A lattice of $V$ sites with periodic boundaries is in equilibrium at the inverse temperature $\beta=1/kT$, where $k$ is Boltzmann's constant. At $\beta_t=1/kT_t$ it passes from one disordered phase (index $d$, stable above $T_t$) to $q$ ordered phases related by symmetry (index $o$, stable below $T_t$). We take as the premise the partition function
\begin{equation}\label{Z}
Z=\exp(-\beta f_dV)+q\exp(-\beta f_oV).
\end{equation}
The free energies per site, $f_d$ and $f_o$, are independent of $V$, smooth through $\beta_t$, and equal at $\beta_t$. The energy levels do not depend on $\beta$. For $i=d,o$ define
\begin{equation}
\phi_i=\beta f_i,\qquad u_i=\frac{d\phi_i}{d\beta},\qquad \gamma_i=-k\beta^2\frac{du_i}{d\beta},
\end{equation}
so that $u_i$ and $\gamma_i>0$ are the energy and the heat capacity per site of phase $i$. Their values at $\beta_t$ are written $e_i$ and $c_i$. The latent heat per site is $\Delta e=e_d-e_o>0$, and we abbreviate
\begin{equation}
\Delta u=u_d-u_o,\qquad \lambda=\beta_t\Delta e,\qquad g=\frac{c_d-c_o}{k},\qquad \bar c=\frac{c_d+c_o}{2}.
\end{equation}
With $E$ the fluctuating total energy and $\varepsilon=E/V$, the specific heat and the energy cumulant are
\begin{equation}
c=\frac{d\langle\varepsilon\rangle}{dT},\qquad B=1-\frac{\langle\varepsilon^4\rangle}{3\langle\varepsilon^2\rangle^2}.
\end{equation}
The comments below build, one step at a time, the three statements
\begin{equation}\label{peak}
c_{\max}=\frac{V\Delta e^2}{4kT_t^2}+O(1),\qquad
\beta_{\max}=\beta_t-\frac{\ln q}{V\Delta e}+O(V^{-2}),
\end{equation}
\begin{equation}\label{Bmin}
B_{\min}=\frac23-\frac1{12}\left(\frac{e_d}{e_o}-\frac{e_o}{e_d}\right)^2+O(V^{-1}).
\end{equation}
The order symbols refer to $V\to\infty$ with the functions $f_i$ and the number $q$ held fixed. Equation \eqref{Bmin} needs in addition $e_de_o\neq0$ and $e_d^2\neq e_o^2$.

\subsection*{1. At the factor $q$: equal free energies are not equal probabilities}

\textbf{Problem.} Find the probability $P_d$ of the disordered phase and the total probability $P_o$ of the ordered phases. Evaluate them, and the mean energy, at $\beta_t$.

\textbf{Solution.} Equation \eqref{Z} sorts the configurations into $q+1$ classes, one for each phase, and has no class in which phases coexist across an interface. Each class contributes $\exp(-V\phi_i)$ with unit prefactor, and symmetry makes the $q$ ordered contributions equal. The probability of a class is its share of $Z$. Hence
\begin{equation}\label{x}
x\equiv\ln\frac{P_d}{P_o}=-V(\phi_d-\phi_o)-\ln q,
\end{equation}
and, since $P_d+P_o=1$,
\begin{equation}\label{P}
P_{d,o}=\frac12\left(1\pm\tanh\frac x2\right),\qquad P_dP_o=\frac1{4\cosh^2(x/2)}.
\end{equation}
The term $\ln q$ is an entropy $k\ln q$ that belongs to the whole box: it counts the choices among the ordered phases and does not grow with $V$.

At $\beta_t$ each of the $q+1$ phases has the probability $1/(q+1)$, so order is $q$ times as probable as disorder. Differentiating \eqref{Z} gives $\langle\varepsilon\rangle=P_du_d+P_ou_o$, and therefore
\begin{equation}
\langle\varepsilon\rangle_{\beta_t}=\frac{e_d+q\,e_o}{q+1}.
\end{equation}
This value contains no $V$. The energy curves of boxes of different sizes thus cross at $\beta_t$ itself.

\subsection*{2. At the power $1/V$: the window of the transition}

\textbf{Problem.} Express $\beta$ through $x$ to order $V^{-2}$, and find where order and disorder are equally probable.

\textbf{Solution.} From \eqref{x}, $dx/d\beta=-V\Delta u$. This is negative near $\beta_t$, so $x$ can replace $\beta$ as the coordinate there. Put $\delta=(\beta-\beta_t)/\beta_t$. The first two derivatives of $\phi_d-\phi_o$ at $\beta_t$ are $\Delta e$ and $-g/\beta_t^2$, and Taylor's theorem gives
\begin{equation}
x+\ln q=-V\left[\lambda\delta-\tfrac12 g\delta^2+O(\delta^3)\right].
\end{equation}
For bounded $x$ the bracket is of order $1/V$. Solve first without the quadratic term, then insert that solution into it:
\begin{equation}\label{delta}
\delta=-\frac{x+\ln q}{\lambda V}+\frac{g\,(x+\ln q)^2}{2\lambda^3V^2}+O(V^{-3}).
\end{equation}
Because $T=T_t/(1+\delta)$, the same relation on the temperature axis reads
\begin{equation}\label{T}
T-T_t=\theta\,(x+\ln q)+O(V^{-2}),\qquad \theta=\frac{kT_t^2}{V\Delta e}.
\end{equation}
We call a bounded range of $x$ the window. Across it the probabilities change by amounts of order one, while $u_i$ and $\gamma_i$ change by $O(1/V)$. This separation organises every expansion below. Since the $\phi_i$ are smooth, the remainders are uniform in the window and keep their order when differentiated with respect to $x$.

Equal probabilities, $x=0$, occur at $T_t+\theta\ln q$ to first order. For $q>1$ this lies above $T_t$: the disordered phase needs a bulk advantage $kT\ln q$ in total free energy to balance the multiplicity of its rival.

\subsection*{3. At the moments: no shape is assumed for the energy peaks}

\textbf{Problem.} Obtain the moments of $\varepsilon$ and the specific heat from \eqref{Z}, without postulating Gaussian distributions.

\textbf{Solution.} The generating function of the energy is a ratio of partition functions,
\begin{equation}
\langle\exp(sE)\rangle=\frac{Z(\beta-s)}{Z(\beta)}
=\sum_{i=d,o}P_i\exp\bigl(-V[\phi_i(\beta-s)-\phi_i(\beta)]\bigr).
\end{equation}
The distribution is therefore a mixture of two parts with weights $P_i$. Expanding each exponent in $s$ gives the cumulants of $\varepsilon$ within one phase:
\begin{equation}\label{kappa}
\kappa_{n,i}=\frac{(-1)^{n+1}}{V^{n-1}}\frac{d^n\phi_i}{d\beta^n},\qquad
\kappa_{1,i}=u_i,\qquad \kappa_{2,i}=\frac{kT^2\gamma_i}{V}.
\end{equation}
Moments of a mixture are weighted sums of the moments of its parts, so
\begin{equation}\label{m2}
\langle\varepsilon^2\rangle=\sum_iP_i\,(u_i^2+\kappa_{2,i}),
\end{equation}
\begin{equation}\label{m4}
\langle\varepsilon^4\rangle=\sum_iP_i\,(u_i^4+6u_i^2\kappa_{2,i}+3\kappa_{2,i}^2+4u_i\kappa_{3,i}+\kappa_{4,i}).
\end{equation}
Every cumulant beyond the first is $O(1/V)$ or smaller. In the window, then,
\begin{equation}\label{sharp}
\langle\varepsilon^n\rangle=P_de_d^n+P_oe_o^n+O(V^{-1}).
\end{equation}

For the specific heat use the fluctuation formula $c=k\beta^2V(\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2)$. Its factor $V$ promotes the remainder of \eqref{sharp} to order one, so we return to \eqref{m2}. With $P_du_d^2+P_ou_o^2-(P_du_d+P_ou_o)^2=P_dP_o\Delta u^2$ we find
\begin{equation}\label{c}
c=P_d\gamma_d+P_o\gamma_o+\frac{kV(\beta\Delta u)^2}{4\cosh^2(x/2)}.
\end{equation}
The first two terms come from fluctuations within a phase. The last comes from fluctuations between phases, in which all $V$ sites change their energy together. No expansion has been made in \eqref{c}.

\subsection*{4. At the symbol $O(1)$: height and position of the peak}

\textbf{Problem.} The factor $(\beta\Delta u)^2$ and the first two terms of \eqref{c} vary with temperature, so the maximum need not lie at $x=0$. Prove \eqref{peak} nevertheless, and find the next term in each formula.

\textbf{Solution.} The derivative of $\beta\Delta u$ at $\beta_t$ is $(\lambda-g)/\beta_t$, whence $\beta\Delta u=\lambda+(\lambda-g)\delta+O(\delta^2)$. Squaring and using \eqref{delta},
\begin{equation}
V(\beta\Delta u)^2=V\lambda^2+2(g-\lambda)(x+\ln q)+O(V^{-1}).
\end{equation}
Together with \eqref{P} this turns \eqref{c} into
\begin{equation}\label{cexp}
\frac ck=\frac{V\lambda^2}{4\cosh^2(x/2)}+h(x)+O(V^{-1}),
\end{equation}
where the function
\begin{equation}
h(x)=\frac{\bar c}{k}+\frac g2\tanh\frac x2+\frac{(g-\lambda)(x+\ln q)}{2\cosh^2(x/2)}
\end{equation}
does not depend on $V$. The leading term of \eqref{cexp} has a single maximum, at $x=0$, near which its slope is $-V\lambda^2x/8$. The slope of $h$ at the origin is $g/4+(g-\lambda)/2=(3g-2\lambda)/4$. The two slopes cancel at
\begin{equation}
x_{\max}=\frac{6g-4\lambda}{\lambda^2V}+O(V^{-2}).
\end{equation}
This displacement changes the leading term by an amount of order $Vx_{\max}^2$ and changes $h$ by one of order $x_{\max}$. Both are $O(1/V)$. To order one the height can thus be read at $x=0$:
\begin{equation}\label{cmax}
\frac{c_{\max}}k=\frac{V\lambda^2}{4}+\frac{\bar c}{k}+\frac{g-\lambda}{2}\ln q+O(V^{-1}).
\end{equation}
Inserting $x_{\max}$ into \eqref{delta} gives the position,
\begin{equation}\label{bmax}
\frac{\beta_{\max}}{\beta_t}=1-\frac{\ln q}{\lambda V}
+\frac{\tfrac12g(\ln q)^2-6g+4\lambda}{\lambda^3V^2}+O(V^{-3}).
\end{equation}
Since $k\lambda^2=\Delta e^2/kT_t^2$ and $\beta_t/\lambda=1/\Delta e$, these contain \eqref{peak}. For $q>1$ the peak sits away from $T_t$, at a point where $\beta\Delta u$ has changed by $O(1/V)$. The factor $V$ turns that change into the term $\tfrac12(g-\lambda)\ln q$ of \eqref{cmax}, which has the sign of $g-\lambda$. For $q=1$ the shift of order $1/V$ vanishes, while the height still grows as $V$.

\subsection*{5. At the word ``peak'': width, area and background}

\textbf{Problem.} Find the full width at half height and the area of the leading term of \eqref{cexp}. Recover $q$ from the peak, and find the size at which the leading height equals the background $\bar c$.

\textbf{Solution.} Half height means $\cosh(x/2)=\sqrt2$, or $x=\pm2\ln(1+\sqrt2)$. By \eqref{T} the width in temperature is
\begin{equation}\label{W}
W=4\ln(1+\sqrt2)\,\theta .
\end{equation}
The area follows from $dT=\theta\,dx$ and $\int_{-\infty}^{\infty}dx/\cosh^2(x/2)=4$:
\begin{equation}
\frac{kV\lambda^2}{4}\cdot4\theta=\Delta e .
\end{equation}
The height grows as $V$, the width shrinks as $1/V$, and the area stays equal to the latent heat. The leading term therefore tends to $\Delta e$ times a Dirac delta function at $T_t$.

For $q>1$ the leading shift $T_{\max}-T_t=\theta\ln q$ is of the same order as the width. Their ratio tends to $\ln q/[4\ln(1+\sqrt2)]$, so enlarging the box does not move $T_t$ to the centre of the peak when distances are measured in widths. The size also cancels from the product of shift and height:
\begin{equation}\label{q}
\ln q=\frac{4\,(c_{\max}-\bar c)(T_{\max}-T_t)}{\Delta e}+O(V^{-1}).
\end{equation}

Finally, the leading height $kV\lambda^2/4$ equals $\bar c$ at
\begin{equation}\label{Vstar}
V_*=\frac{4\bar c}{k\lambda^2}.
\end{equation}
This size has a second meaning. By \eqref{kappa}, the average of the two single-phase variances at $T_t$ is $\sigma^2=kT_t^2\bar c/V$, so that $\Delta e/2\sigma=\sqrt{V/V_*}$. The peak outgrows the background at the size where the distance between the two phase energies outgrows $2\sigma$. A small entropy jump $k\lambda$ per site makes this size large.

\subsection*{6. At the cumulant: its minimum is not at equal weights}

\textbf{Problem.} Derive \eqref{Bmin} and the position of this minimum in the window. Examine how both depend on the zero of energy.

\textbf{Solution.} Let $t=\exp x=P_d/P_o$ and $r=e_d^2/e_o^2$. With $e_de_o\neq0$ the limit of $\langle\varepsilon^2\rangle$ is bounded away from zero, and \eqref{sharp} gives, up to $O(1/V)$,
\begin{equation}
\frac{\langle\varepsilon^4\rangle}{\langle\varepsilon^2\rangle^2}
=\frac{(1+t)(1+tr^2)}{(1+tr)^2}
=1+\frac{(1-r)^2}{r}\,\frac{tr}{(1+tr)^2}.
\end{equation}
The second form uses $(1+t)(1+tr^2)-(1+tr)^2=t(1-r)^2$. Its last factor is the function $P_dP_o$ of \eqref{P} with $x$ replaced by $x+\ln r$. Hence
\begin{equation}\label{B}
B=\frac23-\frac{D^2}{12\cosh^2[(x+\ln r)/2]}+O(V^{-1}),\qquad
D=\frac{e_d}{e_o}-\frac{e_o}{e_d},
\end{equation}
where $D^2=(1-r)^2/r$. The leading term approaches $2/3$ on either side, where one kind of phase carries all the weight. It is smallest at $x=-\ln r$, which proves \eqref{Bmin}. The condition for the minimum is thus $P_de_d^2=P_oe_o^2$: the phases contribute equally to the second moment. At equal probabilities the leading term has the higher value $2/3-(1-r)^2/[3(1+r)^2]$.

For $e_d^2\neq e_o^2$ the minimum has nonzero curvature in $x$, so the remainder in \eqref{B} displaces it by $O(1/V)$ in $x$. Equation \eqref{delta} then places it at
\begin{equation}\label{bB}
\beta_B=\beta_t-\frac{\ln(q\,e_o^2/e_d^2)}{V\Delta e}+O(V^{-2}).
\end{equation}

Now add a constant $e_0$ to the energy of every site. Both $\phi_i$ gain $\beta e_0$, which leaves $x$, $\Delta u$ and $c$ unchanged. But
\begin{equation}
D=\frac{\Delta e\,(e_d+e_o)}{e_de_o}
\end{equation}
does change: it vanishes when the zero lies midway between the phase energies, and it tends to zero when the zero is moved far from both. A value of $B_{\min}$ or of $\beta_B$ must therefore be accompanied by the zero of energy to which it refers.

\subsection*{7. At the words ``periodic boundaries''}

\textbf{Problem.} Give a cube of $V=L^3$ sites six free faces. Model them by adding $6L^2\tau_i$ to the free energy of each phase, where $\tau_i$ is a constant per surface site, the same for all ordered phases, and $\Delta\tau=\tau_d-\tau_o\neq0$. Where are order and disorder now equally probable?

\textbf{Solution.} Equation \eqref{x} gains the term $-6L^2\beta\Delta\tau$. Setting $x=0$ and dividing by $-V$,
\begin{equation}
\lambda\delta+O(\delta^2)+\frac{6\beta_t(1+\delta)\Delta\tau}{L}+\frac{\ln q}{L^3}=0 .
\end{equation}
The solution near $\delta=0$ is of order $1/L$ and corresponds to
\begin{equation}
T-T_t=\frac{6T_t\,\Delta\tau}{L\,\Delta e}+O(L^{-2}).
\end{equation}
The sign of the shift is now set by the phase that the surface favours, and the multiplicity term, of order $L^{-3}$, is hidden in the remainder. The absence of a surface term from \eqref{Z} is thus a real condition for the shift in \eqref{peak}.

\subsection*{8. At the six domain states of BaTiO$_3$}

\textbf{Problem.} Model the cubic to tetragonal transition of BaTiO$_3$ by \eqref{Z}, with one unit cell as a site and a periodic box of $L^3$ cells at zero stress and zero macroscopic electric field. Let the ordered phases be polarised along a cube axis. Take as assumed parameters of the model $T_t=$ 400 K, $\Delta e=$ 2 meV per cell, and constant heat capacities $c_d/k=$ 15 and $c_o/k=$ 16. Fix the zero of energy by the assumed value $e_o=$ −10 meV. Convert cell numbers to lengths with the compiled lattice constants $a_0=$ 3.994 \AA{} and $c_0=$ 4.034 \AA{} (tetragonal phase at 300 K, listed by Wikipedia), treated as fixed. Find $q$, the size $V_*$, and the limiting properties of the peak and of the cumulant.

\textbf{Solution.} The point group of the cube has 48 operations. A polarisation along one cube axis is preserved by 8 of them: four rotations about that axis, counting the identity, and four reflections in planes containing it. The number of distinct images is $q=48/8=6$, namely the two senses along each of the three axes. Without stress or field the six have the same free energy, as \eqref{Z} requires. At zero stress the change of cell shape does no external work, so the latent heat equals the jump in energy.

All thermal numbers that follow belong to the model with these assumed parameters. The entropy jump per cell in units of $k$ is $\lambda=$ 0.0580, and $g=$ -1. The cell volume $v=a_0^2c_0$ is 64.4 \AA$^3$, which makes the latent heat per volume 4.98 J/cm$^3$. Equation \eqref{Vstar} gives $V_*^{1/3}=$ 26.4 cells, the volume of a cube with an edge of 10.6 nm.

With $\ln6=$ 1.792 the peak lies above $T_t$, in the limit by 0.508 of its own width. The constant term of \eqref{cmax} is 14.55, compared with $\bar c/k=$ 15.5.

For the cumulant, $e_d=$ -8 meV, and \eqref{Bmin} has the limit 0.64979. By \eqref{bB} the minimum lies above $T_t$ by 2.24 times $\theta$, and so on the high-temperature side of the specific-heat peak. Moving the zero of energy to an assumed $e_o=$ −100 meV leaves that peak unchanged but divides the limiting depth $D^2/12$ by 124.

\subsection*{9. At the numbers: the expansion against the full two-term sum}

\textbf{Problem.} For the same BaTiO$_3$ model, with $e_o=$ −10 meV, compare the asymptotic formulas with the extrema of the unexpanded expressions for $L=$ 40, 80 and 160. Recover the number of domain states from the peak.

\textbf{Solution.} Constant heat capacities mean $u_i=e_i+c_i(T-T_t)$. Integrating over $\beta$ gives
\begin{equation}
\phi_i=\phi_t+(e_i-c_iT_t)(\beta-\beta_t)+\frac{c_i}{k}\ln\frac{\beta}{\beta_t},
\end{equation}
where the common constant $\phi_t$ drops out of all averages. Equations \eqref{x} and \eqref{kappa} become
\begin{equation}
x=-V\left[(\lambda-g)\delta+g\ln(1+\delta)\right]-\ln q,
\end{equation}
\begin{equation}
\kappa_{n,i}=(n-1)!\,\frac{c_i}{k}\,\frac{(kT)^n}{V^{n-1}}\qquad(n\ge2).
\end{equation}
With these, \eqref{c} gives $c$, and \eqref{m2} and \eqref{m4} give $B$, as explicit functions of temperature. Their extrema in the window, located numerically, are marked ``full'' in the table. All three boxes are larger than $V_*$.

\begin{center}
\begin{tabular}{lccc}
\hline
$L$ & 40 & 80 & 160 \\
Edge $Lv^{1/3}$ (nm) & 16.0 & 32.1 & 64.1 \\
\hline
Width $W$ from \eqref{W} (K) & 0.380 & 0.0475 & 0.00593 \\
Shift $\theta\ln6$ (K) & 0.1930 & 0.02413 & 0.003016 \\
$T_{\max}-T_t$, full (K) & 0.1907 & 0.02409 & 0.003015 \\
\hline
$V\lambda^2/4$ & 53.87 & 430.93 & 3447.42 \\
$c_{\max}/k$ from \eqref{cmax} & 68.42 & 445.48 & 3461.97 \\
$c_{\max}/k$, full & 68.43 & 445.48 & 3461.97 \\
\hline
$B_{\min}$, full & 0.64363 & 0.64907 & 0.64970 \\
\hline
\end{tabular}
\end{center}

Doubling the edge multiplies the leading height by 8 and divides the leading shift and width by 8. The full shift is smaller than $\theta\ln6$ in each box, in agreement with the positive sign that the $V^{-2}$ term of \eqref{bmax} has for these parameters. The full cumulant minimum approaches its limit from below. Its distance from the limit falls by the factor 8.07 between the two larger boxes, close to the factor 8 of a remainder proportional to $1/V$.

The peaks of the three boxes approach one curve, $1/\cosh^2(x/2)$, whose centre lies at $T_t+\theta\ln 6$ and not at $T_t$. The figure shows the full specific heat \eqref{c} of the BaTiO$_3$ model, divided by the leading height $kV\lambda^2/4$, against $(T-T_t)/\theta$, so that each box is drawn in its own units of height and width. The single-phase background lifts the maximum to 1.27 times the leading height for $L=$ 40, while the curve for $L=$ 160 can hardly be told from the limit.

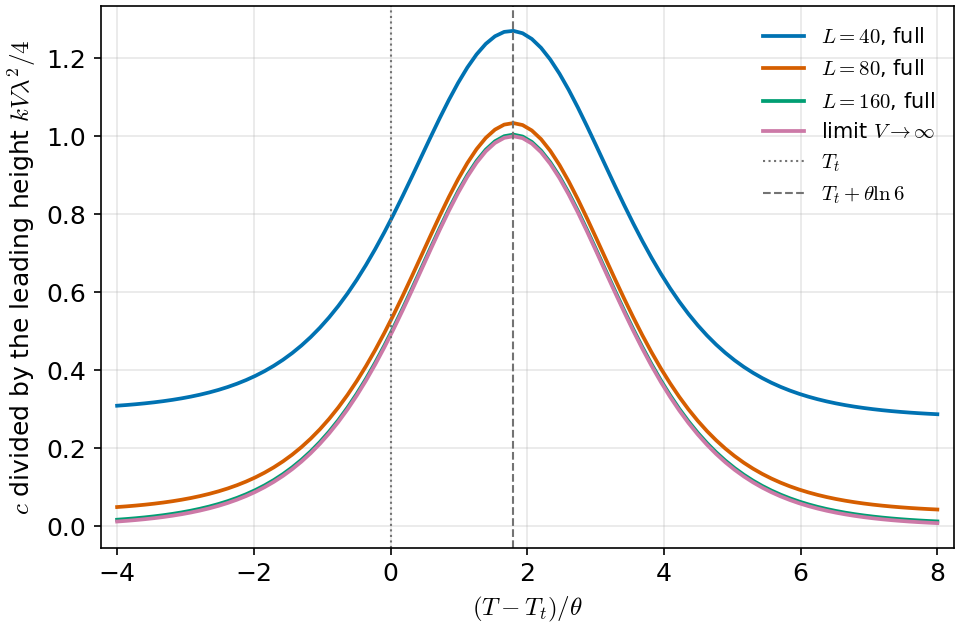

Inserting the full heights and shifts into \eqref{q}, without its remainder, gives the estimates $q=$ 5.696, 5.961 and 5.995 in order of increasing size. The height and the displacement of the specific-heat peak, together with the latent heat, thus return the six domain states of the tetragonal phase.